# The exchange-correlation charge sum rule

> Define $q_{xc}=-\nabla^2v_{xc}/4\pi$. By Gauss's theorem and the tail $v_{xc}\to-1/r$, the total of $q_{xc}$ is $-1$, so the Hartree-exchange-correlation charge is $N-1$. A potential that decays faster than $1/r$ has total charge zero.

These statements rest on premises A and B below. Premise C specifies the densities on which two approximate potentials are evaluated.

**1. At "$v_{xc}$": units, signs and the zero of energy.**

Hartree atomic units are used, with lengths in bohr and energies in hartree. The system is a nonrelativistic atom with a point nucleus of charge $Z$ at the origin and an even number $N\le Z$ of electrons. Its ground-state density $n$ is taken to be that of a closed-shell Kohn–Sham determinant:

$$\left(-\tfrac12\nabla^2+v_s\right)\varphi_i=\varepsilon_i\varphi_i,\qquad v_s=-\frac Zr+v_H+v_{xc},\qquad n=2\sum_{i=1}^{N/2}|\varphi_i|^2. \tag{1}$$

Each potential is the potential energy of an electron. The Hartree potential obeys $\nabla^2v_H=-4\pi n$ and vanishes at infinity. Charges are therefore counted with the electron as $+1$: the electron cloud carries $N$ and the nucleus $-Z$. We take $v_{xc}$ to approach one constant uniformly in all directions, and use the freedom of adding a constant to make this limit zero. A prime denotes a radial derivative.

**2. At "define": what kind of object the charge is.**

The definition

$$q_{xc}(\mathbf r)=-\frac1{4\pi}\nabla^2v_{xc}(\mathbf r) \tag{2}$$

makes $q_{xc}$ the source of $v_{xc}$ in the sense in which $n$ is the source of $v_H$. The Laplacian is taken in the sense of distributions. Since $\nabla^2(1/r)=-4\pi\delta(\mathbf r)$, a term $q_0/r$ in the potential stands for a point charge $q_0$ at the nucleus.

*Premise A.* The potential is twice continuously differentiable away from the origin, and its charge consists of a point charge, possibly zero, and an absolutely integrable remainder:

$$q_{xc}=q_0\,\delta(\mathbf r)+q_{\rm reg}(\mathbf r),\qquad \int|q_{\rm reg}|\,d^3r<\infty. \tag{3}$$

**3. At "by Gauss's theorem": the charge inside a sphere.**

Let $Q(R)$ be the charge within radius $R$, and let $\bar v(R)=\frac1{4\pi}\int v_{xc}(R,\Omega)\,d\Omega$ be the spherical average of the potential. The divergence theorem turns the volume integral of (2) into a flux through a surface with area element $R^2d\Omega$:

$$Q(R)=\int_{r<R}q_{xc}\,d^3r=-\frac{R^2}{4\pi}\int\frac{\partial v_{xc}}{\partial R}\,d\Omega=-R^2\,\bar v'(R). \tag{4}$$

The radial derivative can be taken outside the angular integral because it is continuous on the sphere. No spherical symmetry has been used. The point charge is included, since the term $q_0/r$ contributes $q_0$ to the right side at every radius. By (3), $Q(R)$ tends to $q_0$ as $R\to0$ and to a finite total $Q_\infty$ as $R\to\infty$.

**4. At the arrow: the tail gives a value, while (4) needs a slope.**

An asymptotic relation need not survive differentiation. A potential equal to $-1/r+\sin r/r^2$ for $r>1$ satisfies $rv\to-1$, yet (4) gives

$$Q(R)=-1-\cos R+\frac{2\sin R}{R},$$

which has no limit. Premise A excludes this case, and it allows us to integrate (4) instead of differentiating the tail. With $\bar v(\infty)=0$,

$$\bar v(R)=\int_R^\infty\frac{Q(r)}{r^2}\,dr. \tag{5}$$

The weight $R/r^2$ is positive and integrates to one over $r\ge R$. Hence $R\,\bar v(R)$ is a weighted mean of $Q$ over the radii beyond $R$, and

$$\left|R\,\bar v(R)-Q_\infty\right|\le\sup_{r\ge R}\left|Q(r)-Q_\infty\right|.$$

The right side tends to zero because $Q$ converges. For any potential that satisfies premise A and vanishes at infinity, it follows that

$$\int q_{xc}\,d^3r=\lim_{R\to\infty}R\,\bar v(R). \tag{6}$$

The total charge is the coefficient of $1/r$ in the averaged tail.

**5. At "$-1/r$": where the coefficient comes from.**

*Premise B.* The ground state is nondegenerate and spherical. The highest occupied Kohn–Sham orbital $\varphi$ is an s orbital and carries the tail of the density, $n/2\varphi^2\to1$. This tail obeys the asymptotic decay law of an interacting atom, in which the distant electron has energy $-I$, with $I>0$ the first ionisation energy, and is attracted by the net charge $Z-N+1$ of the remaining ion. We take the law in the form

$$\varphi=a\,r^be^{-\kappa r}w(r),\qquad \kappa=\sqrt{2I},\qquad b+1=\frac{Z-N+1}{\kappa}, \tag{7}$$

where $a$ is a constant, $w\to1$, and $w'$ and $w''$ are $O(r^{-2})$.

Where $\varphi\neq0$, equation (1) can be inverted to give $v_s=\varepsilon+\nabla^2\varphi/2\varphi$, with $\varepsilon$ the energy of this orbital. For $f=r^be^{-\kappa r}$ we have $f'/f=b/r-\kappa$, so

$$\frac{\nabla^2f}{2f}=\frac12\left[\left(\frac br-\kappa\right)^2-\frac b{r^2}+\frac2r\left(\frac br-\kappa\right)\right]=\frac{\kappa^2}2-\frac{\kappa(b+1)}r+\frac{b(b+1)}{2r^2}.$$

The factor $w$ adds terms proportional to $w'$ and $w''$, which are $O(r^{-2})$. Therefore

$$v_s=\varepsilon+I-\frac{Z-N+1}r+O(r^{-2}).$$

Since $v_s$ vanishes at infinity, $\varepsilon=-I$. By Newton's shell theorem, the Hartree potential of a spherical, exponentially decaying density is $N/r$ up to exponentially small terms. Subtracting the nuclear and Hartree potentials leaves

$$v_{xc}=-\frac{Z-N+1}r+\frac Zr-\frac Nr+O(r^{-2})=-\frac1r+O(r^{-2}). \tag{8}$$

**6. At "$N-1$": the sum rule.**

Inserting (8) into (6) fixes the total of $q_{xc}$. The Laplacian is linear, so the source of $v_H+v_{xc}$ is $q_{Hxc}=n+q_{xc}$, and $n$ integrates to $N$. Under premises A and B,

$$\boxed{\int q_{xc}\,d^3r=-1,\qquad\int q_{Hxc}\,d^3r=N-1.} \tag{9}$$

The Hartree source contains all $N$ electrons, whereas the distant electron of premise B is repelled by $N-1$ others. The charge $q_{xc}$ makes up this difference of one unit.

**7. At "faster than $1/r$": zero total does not mean zero charge.**

Equation (6) did not use premise B, so it also applies to an approximate potential that satisfies premise A. If $R\,\bar v(R)\to0$, then

$$\int q_{xc}\,d^3r=0,\qquad\int q_{Hxc}\,d^3r=N. \tag{10}$$

Suppose that such a potential has $\bar v<0$ at some radius. By (5), $Q(R)$ is then negative for some $R$. The charge outside that sphere is $-Q(R)$, which is positive, so both signs occur.

Closeness of two potentials does not imply closeness of their total charges. For $\mu>0$, the potential $-e^{-\mu r}/r$ differs from $-1/r$ by at most $\mu$ at every point. Its source is a point charge $-1$ plus the cloud $\mu^2e^{-\mu r}/4\pi r$, which integrates to $+1$. Its total is zero however small $\mu$ is.

**8. A first case of zero total: local-density exchange.**

*Premise C.* The density per spin, $\rho=n/2$, is spherical, positive and a smooth function of $r$ for $r\ge0$. Its logarithmic slope $k=-\rho'/\rho$ is positive, including at $r=0$. At large $r$, $k=\lambda+O(1/r)$ with $\lambda>0$, and the $j$-th derivative of $k$ is $O(r^{-j-1})$ for $j=1,2,3$.

Integration gives $\ln\rho=-\lambda r+O(\ln r)$. A tail proportional to $r^{2b}e^{-2\kappa r}$ has $k=2\kappa-2b/r$, and so $\lambda=2\kappa$.

In the local-density approximation (LDA) the exchange energy is $-2c_0\int\rho^{4/3}d^3r$, with $c_0=\frac32(3/4\pi)^{1/3}$. A variation $\delta n=2\,\delta\rho$ gives the potential. Its slope is $-k/3$ times its value, so (4) gives the enclosed charge:

$$v_{\rm LDA}=-\tfrac43c_0\rho^{1/3},\qquad Q_{\rm LDA}(R)=\tfrac13R^2k\,v_{\rm LDA}. \tag{11}$$

This $Q$ vanishes at the origin, is negative at each finite $R>0$, and returns to zero exponentially, in agreement with (10).

**9. A second case: the Becke 88 potential, with the variation written out.**

For a closed shell the Becke 88 (B88) exchange functional is $E_{\rm x}=2\int e\,d^3r$, where

$$e=-\rho^{4/3}\left[c_0+g(x)\right],\qquad x=\frac{|\nabla\rho|}{\rho^{4/3}},\qquad g(x)=\frac{\beta x^2}{1+6\beta x\,\operatorname{arsinh}x}. \tag{12}$$

The derivation holds for any $\beta>0$; the numbers below use the assumed value $\beta$ = 0.0042.

For variations of compact support, integration by parts gives $v_{\rm B88}=\partial e/\partial\rho-\nabla\cdot(\partial e/\partial\nabla\rho)$. We have $\partial x/\partial\rho=-4x/3\rho$. Because $\rho$ decreases outward, we also have $\partial x/\partial\nabla\rho=-\rho^{-4/3}\hat{\mathbf r}$. With $g_1=dg/dx$ and $g_2=d^2g/dx^2$,

$$\frac{\partial e}{\partial\rho}=-\tfrac43\rho^{1/3}(c_0+g-xg_1),\qquad\frac{\partial e}{\partial\nabla\rho}=g_1\hat{\mathbf r}.$$

The divergence of $g_1\hat{\mathbf r}$ is $2g_1/r+g_2x'$, so

$$v_{\rm B88}=v_{\rm LDA}-\tfrac43\rho^{1/3}(g-xg_1)-\frac{2g_1}r-g_2x'. \tag{13}$$

To expose the tail, put $g=xh$ and let a dot denote $d/d\ln x$. Then

$$h=\frac1{6\operatorname{arsinh}x+1/(\beta x)},\qquad g_1=h+\dot h,\qquad xg_2=\dot h+\ddot h.$$

From $x=k\rho^{-1/3}$ follow $\rho^{1/3}=k/x$ and $x'/x=k/3+k'/k$. The second term of (13) becomes $\frac43k\dot h$, and the last becomes $-(k/3+k'/k)(\dot h+\ddot h)$. Collecting terms,

$$v_{\rm B88}=v_{\rm LDA}+k\dot h-\frac k3\ddot h-\frac2r(h+\dot h)-\frac{k'}k(\dot h+\ddot h). \tag{14}$$

**10. At the B88 tail: $1/r$ in the energy, $1/r^2$ in the potential.**

By premise C, $x$ grows exponentially, and $L=\ln2x=\lambda r/3+O(\ln r)$. Since $\operatorname{arsinh}x=L+O(x^{-2})$, we have, up to terms exponentially small in $r$,

$$h=\frac1{6L},\qquad\dot h=-\frac1{6L^2},\qquad\ddot h=\frac1{3L^3}.$$

The exchange energy per electron, $e/\rho=-c_0\rho^{1/3}-kh$, therefore behaves as $-1/2r$. The term $kh$ responsible for this is absent from (14), because it cancels in the combination $g-xg_1$.

Two terms of (14) are of order $r^{-2}$: $k\dot h$ gives $-3/(2\lambda r^2)$, and $-2h/r$ gives $-1/(\lambda r^2)$. The others are $O(r^{-3})$. Thus

$$v_{\rm B88}=-\frac5{2\lambda r^2}+O\!\left(\frac{\ln r}{r^3}\right), \tag{15}$$

with a leading coefficient independent of $\beta$.

Here differentiation of the tail is justified. A radial derivative acts on $k$ or $k'$, on $1/r$, or on a power of $1/L$, with $L'=k/3+k'/k$. By premise C each such operation lowers the order by at least one power of $r$, and the exponentially small terms stay exponentially small. Equations (4) and (2) then give

$$Q_{\rm B88}(R)\sim-\frac5{\lambda R},\qquad q_{\rm reg}(r)\sim\frac5{4\pi\lambda r^4}. \tag{16}$$

The charge density is absolutely integrable at infinity, and the enclosed charge tends to zero. The positive outer cloud holds $5/\lambda R$ beyond radius $R$, to leading order, and cancels the negative charge inside.

**11. At the nucleus: a point charge that belongs in the total.**

At the origin $x$ has the finite, nonzero value $x_0=k(0)\rho(0)^{-1/3}$. The term $-2g_1/r$ of (13) is then singular, and $v_{\rm B88}=q_0/r+u(r)$, where $u$ is smooth in $r$ and

$$q_0=-2g_1(x_0),\qquad g_1=\frac{\beta x\left[2+6\beta x\left(\operatorname{arsinh}x-x/\sqrt{1+x^2}\right)\right]}{\left(1+6\beta x\operatorname{arsinh}x\right)^2}. \tag{17}$$

The function $\operatorname{arsinh}x$ is the integral of the decreasing function $(1+t^2)^{-1/2}$ from $0$ to $x$, so it exceeds $x/\sqrt{1+x^2}$. Hence $g_1>0$ and $q_0<0$.

The Laplacian $u''+2u'/r$ is absolutely integrable near the origin. Together with (16), this establishes premise A for the B88 potential, and (10) takes the form

$$\int q_{\rm reg}\,d^3r=-q_0>0. \tag{18}$$

An integration of $-\nabla^2v_{\rm B88}/4\pi$, taken pointwise over $r>0$, yields this positive number. The total becomes zero when the point charge is added.

**12. In numbers: B88 exchange for a model magnesium atom.**

Take $Z=N$ = 12 and the model density

$$n(r)=\sum_{i=1}^3\frac{N_i\lambda_i^3}{8\pi}e^{-\lambda_ir}. \tag{19}$$

The assumed shell populations $N_i$ are 2, 8 and 2. The assumed decay constants $\lambda_i$ are 24, 5 and 1.5 bohr$^{-1}$. The potentials are evaluated on this fixed density, without correlation, and the results are those of the model.

The slope $k$ is a weighted mean of the $\lambda_i$ and tends exponentially to $\lambda=\lambda_3$, so premise C holds. With $y_i=\lambda_iR$, the number of electrons within radius $R$ is

$$Q_H(R)=\sum_{i=1}^3N_i\left[1-e^{-y_i}\left(1+y_i+\tfrac12y_i^2\right)\right].$$

The potential can be checked against the energy. Under $n(r)\to\gamma^3n(\gamma r)$ the variable $x$ is unchanged at corresponding points, so $E_{\rm x}$ is multiplied by $\gamma$. Differentiation at $\gamma=1$ gives $E_{\rm x}=\int v_{\rm B88}\,(3n+rn')\,d^3r$. Direct integration of (12) yields −18.755 hartree, and this integral with the potential (14) yields −18.755 hartree.

At the nucleus $x_0$ = 2.81, and (17) gives $q_0$ = −0.0385. Equations (4), (11) and (14) give the enclosed charges:

| $R$ (bohr) | $Q_{\rm LDA}$ | $Q_{\rm B88}$ | $R\,v_{\rm B88}$ | $Q_H+Q_{\rm B88}$ |
|---|---|---|---|---|
| 0.1 | −0.332 | −0.379 | −0.522 | 0.597 |
| 1 | −0.987 | −1.02 | −0.689 | 8.363 |
| 2 | −0.623 | −0.602 | −0.502 | 10.529 |
| 5 | −0.652 | −0.589 | −0.303 | 11.370 |
| 10 | −0.214 | −0.317 | −0.136 | 11.683 |
| 20 | −0.00577 | −0.118 | −0.0646 | 11.882 |
| 50 | −1.10 × 10⁻⁸ | −0.0566 | −0.0299 | 11.943 |

Beyond the table, the tail can be followed in closed form. Up to exponentially small relative corrections, $\rho=\rho_3e^{-\lambda r}$ with $\rho_3=N_3\lambda^3/16\pi$. Then $L=\lambda s/3$, where $s=r+r_0$ and $r_0=(3/\lambda)\ln(2\lambda\rho_3^{-1/3})$ = 3.54 bohr. Equations (14) and (4) reduce to

$$v_{\rm B88}=-\frac3{2\lambda s^2}-\frac1{\lambda rs}+\frac{3r_0}{\lambda^2rs^3},\qquad Q_{\rm B88}(r)=-\frac{3r^2}{\lambda s^3}-\frac{s+r}{\lambda s^2}+\frac{3r_0(s+3r)}{\lambda^2s^4}. \tag{20}$$

At 50 bohr, (20) gives an enclosed charge of −0.0566, in agreement with the table, while the leading term (16) gives −0.0667. At 1000 bohr the two expressions give −0.00331 and −0.00333. The coefficient of $r^{-2}$ in (15) is −1.67 hartree bohr$^2$.

In this model the B88 exchange charge consists of −0.0385 at the nucleus and a distributed charge of total 0.0385, which sum to zero. The Hartree-plus-exchange charge is therefore 12, one unit above the value $N-1$ = 11 that the sum rule (9) requires of the Hartree-exchange-correlation charge under premises A and B.

Both enclosed exchange charges come close to $-1$ near $R$ = 1 bohr, yet both return to zero instead of settling at this value, as the sum rule would require. The plot shows $Q_{\rm LDA}$ and $Q_{\rm B88}$ against $R$ for the model density (19), with $\beta$ = 0.0042. The LDA charge starts from zero and dies out exponentially, whereas the B88 charge starts from the point charge $q_0$ = −0.0385 and, beyond about 20 bohr, follows the tail form (20), which vanishes only as $1/R$.

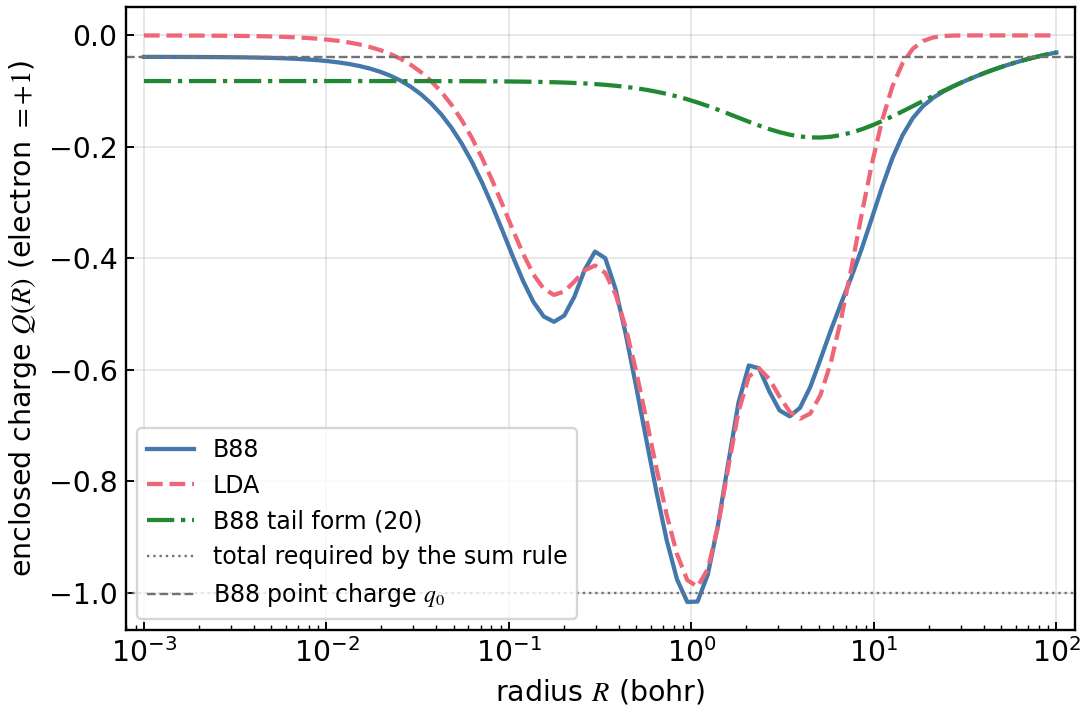

